\section*{How the centre intensity of a contact hole responds to changes}

A clear round hole of diameter $d=120$~nm in an opaque mask is imaged by a dry ArF lens with wavelength $\lambda=193$~nm and numerical aperture $\mathrm{NA}=0.93$. Does the intensity at the centre of the image rise or fall, and by how much, when one of these changes is made alone?

\begin{enumerate}
\item[(a)] The hole shrinks to 108~nm.
\item[(b)] The wavelength becomes 248~nm.
\item[(c)] An immersion lens raises NA to 1.20.
\item[(d)] The diameter is doubled, or tripled.
\item[(e)] The background transmits a fraction $\tau=0.06$ of the intensity, with a phase shift of $\pi$.
\item[(f)] The image plane moves out of focus by 100~nm.
\end{enumerate}

\subsection*{Premises and centre intensity}

All lengths are at wafer scale, and $\lambda$ is the vacuum wavelength. The illumination is a scalar, monochromatic plane wave along the axis, with time factor $e^{-i\omega t}$. The mask is thin: it multiplies the field by 1 inside the hole and, except in (e), by 0 outside. The lens is free of aberrations, passes spatial frequencies $f\le\mathrm{NA}/\lambda$ with unit amplitude and blocks the rest. The image forms in a uniform medium whose index exceeds NA and equals 1 for the dry lens. Except in (f), it is observed in focus. The field $E$ and the intensity $I=|E|^2$ are relative to the open field, the image of a fully clear mask.

With $\rho$ the distance from the axis and $J_m$ the Bessel functions, the Fourier transform of the hole is
\begin{equation}
\tilde t(f)=2\pi\int_0^{d/2}J_0(2\pi f\rho)\,\rho\,d\rho=\frac{d}{2f}\,J_1(\pi d f).
\end{equation}
At the image centre every transmitted plane wave has phase factor 1, so the field is the integral of $\tilde t$ over the pupil. Substituting $u=\pi d f$ and using $J_0'=-J_1$ gives
\begin{equation}\label{eq:field}
E(0)=2\pi\int_0^{\mathrm{NA}/\lambda}\tilde t(f)\,f\,df=\int_0^v J_1(u)\,du=1-J_0(v).
\end{equation}
Hence
\begin{equation}\label{eq:centre}
I(0)=\left[1-J_0(v)\right]^2,\qquad v=\frac{\pi\,\mathrm{NA}\,d}{\lambda}.
\end{equation}
The series $J_0=1-v^2/4+v^4/64-\dots$ yields the fourth-power law for small holes:
\begin{equation}\label{eq:small}
I(0)=\frac{v^4}{16}\left(1-\frac{v^2}{8}+\dots\right).
\end{equation}
The leading amplitude $v^2/4$ is the hole area $\pi d^2/4$ times the pupil area $\pi\,\mathrm{NA}^2/\lambda^2$. Squaring this product gives the fourth power.

In our setting $v=1.82$ and $I(0)=0.448$. The leading term of Eq.~\eqref{eq:small} alone gives 0.681, which is 52\% too high. To predict responses we therefore need the exponent at the working point.

\subsection*{A rule for sign and size}

Diameter, aperture and wavelength act through the single variable $v$. The local exponent is
\begin{equation}\label{eq:slope}
S(v)=\frac{d\ln I(0)}{d\ln v}=\frac{2vJ_1(v)}{1-J_0(v)}.
\end{equation}
It is positive below the first positive zero of $J_1$, $j_1=3.832$. To bound it from above, note that $2(1-J_0)-vJ_1$ vanishes at $v=0$ and has the derivative $2J_1-vJ_0=vJ_2$. Therefore
\begin{equation}
4-S(v)=\frac{2}{1-J_0(v)}\int_0^v uJ_2(u)\,du.
\end{equation}
By the interlacing of Bessel zeros, $J_2$ is positive up to $j_1$, so $0<S<4$ for $0<v<j_1$.

Let $Q$ be the new centre intensity divided by the original one. If a change multiplies $v$ by $r$, then $\ln Q$ is the integral of $S$ over $\ln v$. As long as both values of $v$ lie below $j_1$, \emph{$Q$ lies between 1 and $r^4$}. Holding $S$ at its starting value $S_0=3.16$ gives the estimate
\begin{equation}\label{eq:estimate}
Q\approx r^{S_0}.
\end{equation}
To first order, a diameter error of 1\% thus changes the centre intensity by 3.16\% in the same direction.

\subsection*{Changes (a) to (d): reasoning}

\textbf{(a) Smaller hole.} Here $r=0.900$, so the centre dims. The bound keeps $Q$ above 0.656, and the estimate is 0.717.

\textbf{(b) Longer wavelength.} The cutoff $\mathrm{NA}/\lambda$ moves inward and removes positive contributions from Eq.~\eqref{eq:field}. With $r=0.778$ the centre dims, and we expect $Q$ near 0.453.

\textbf{(c) Higher aperture.} The cutoff moves outward and admits further positive contributions. With $r=1.29$ the centre brightens, and we expect $Q$ near 2.24. In focus, the index of the immersion medium enters Eq.~\eqref{eq:centre} through NA alone.

\textbf{(d) Much larger hole.} Doubling gives $v=3.63$, still below $j_1$, so the centre brightens, by less than a factor of 16. Since $S$ drops to zero at $j_1$, we expect the estimate of 8.91 to be too high. The intensity has its first maximum at $v=j_1$, where $d=253$~nm and $I(0)=1.97$. Beyond it the outer rings of the pupil carry $J_1<0$ and subtract from the field. Tripling gives $v=5.45$, within this negative lobe, so we expect a dimmer centre than for the doubled hole.

\subsection*{Changes (a) to (d): calculation}

Equations~\eqref{eq:centre} and \eqref{eq:slope} give the last three columns below. The bound and the estimate are omitted for the tripled hole, which lies beyond $j_1$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $v$ & $r^4$ & $r^{S_0}$ & $Q$ & $I(0)$ & $S$ \\
\hline
Original & 1.82 & 1 & 1 & 1 & 0.448 & $3.16$ \\
(a) smaller hole & 1.63 & 0.656 & 0.717 & 0.711 & 0.319 & $3.32$ \\
(b) longer wavelength & 1.41 & 0.367 & 0.453 & 0.433 & 0.194 & $3.49$ \\
(c) higher NA & 2.34 & 2.77 & 2.24 & 2.09 & 0.937 & $2.57$ \\
(d) doubled hole & 3.63 & 16 & 8.91 & 4.34 & 1.95 & $0.425$ \\
(d) tripled hole & 5.45 & -- & -- & 2.34 & 1.05 & $-3.66$ \\
\hline
\end{tabular}
\end{center}

The predicted signs and bounds hold. Equation~\eqref{eq:estimate} is within 10\% of the calculated ratio in (a) to (c), but is too high by a factor of 2.1 for the doubled hole. The tripled hole has a dimmer centre than the doubled one despite its larger area.

The plot below shows $I(0)$ against $v$ for an opaque background in focus, on logarithmic axes so that the slope is $S$; from left to right the points are (b), (a), (c), the doubled hole and the tripled hole. The full result approaches the fourth-power law at small $v$, and the estimate of Eq.~\eqref{eq:estimate} is its tangent at the original $v=1.82$, with slope $S_0=3.16$. The tangent stays close for (a) to (c) but misses the bend towards the maximum at $j_1=3.832$ and the fall beyond it.

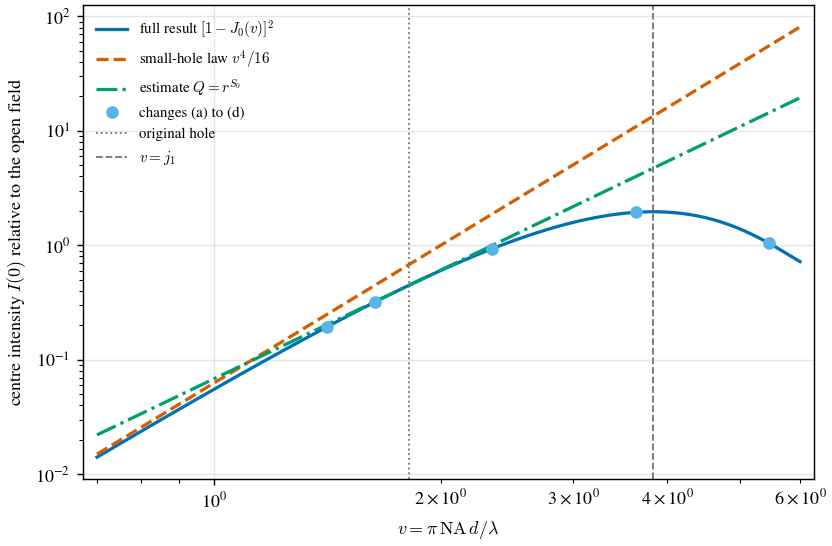

The exposure at the centre is the open-field dose times $I(0)$, so restoring it takes a dose factor $1/Q$. The 10\% shrink in (a) calls for 41\% more dose, while the higher aperture in (c) calls for 52\% less.

\subsection*{Change (e): a phase-shifted background}

\textbf{Reasoning.} Imaging is linear in the field, and a clear hole with a clear surround gives $E=1$. By Eq.~\eqref{eq:field}, a clear surround therefore contributes $J_0(v)$ at the centre. A surround of amplitude transmission $b=-\sqrt{\tau}$ contributes $bJ_0(v)$. In our setting $J_0(v)=0.330$ is positive, so this contribution opposes the field of the hole. It is also the smaller of the two, so the centre dims although the mask passes more light. To first order in $b$, the relative change of intensity is $2bJ_0/(1-J_0)=-24.2\%$.

\textbf{Calculation.} Adding the two fields gives
\begin{equation}
I_b(0)=\left[1-J_0(v)+bJ_0(v)\right]^2=0.347,
\end{equation}
a change of $-22.7\%$. The effect changes sign at the first zero of $J_0$, which corresponds to $d=159$~nm. For the doubled hole $J_0$ is negative, and the same background raises the centre intensity by 14.3\%.

\subsection*{Change (f): defocus}

\textbf{Reasoning.} Over a distance $z$ beyond focus, in a medium of index 1, the plane wave with frequency $f$ acquires a phase relative to the axial wave. Since $\lambda f=\mathrm{NA}\,u/v$, this phase is
\begin{equation}
\phi(u)=\frac{2\pi z}{\lambda}\left[\sqrt{1-\left(\mathrm{NA}\,u/v\right)^2}-1\right].
\end{equation}
The open-field intensity is unchanged, and the integrand of Eq.~\eqref{eq:field} gains the factor $e^{i\phi}$. Define the weight $w(u)=J_1(u)/[1-J_0(v)]$, which has unit integral and is positive because $v<j_1$. Then
\begin{equation}\label{eq:focus}
Q=\left|\int_0^v w\,e^{i\phi}\,du\right|^2
=\int_0^v\!\!\int_0^v w(u)\,w(u')\cos\left[\phi(u)-\phi(u')\right]du\,du'.
\end{equation}
The cosine is even, so both directions of defocus give the same result. From $1-x^2/2\le\cos x\le1$ it follows that
\begin{equation}
1-\sigma^2\le Q\le1,\qquad \sigma^2=\int_0^v w\,\phi^2\,du-\left(\int_0^v w\,\phi\,du\right)^2.
\end{equation}
The centre dims by a fraction no greater than the phase variance $\sigma^2$, which is proportional to $z^2$. For $z=100$~nm we predict a loss of at most 31.6\%, and for half that defocus at most 7.9\%.

\textbf{Calculation.} Numerical integration of Eq.~\eqref{eq:focus} gives $I(0)=0.325$ at $z=100$~nm, a loss of 27.6\%. At half that defocus the loss is 7.6\%. Both respect the bound. At this working point the centre intensity responds to a diameter error in first order, with either sign, and to a focus error in second order, with a loss in both directions.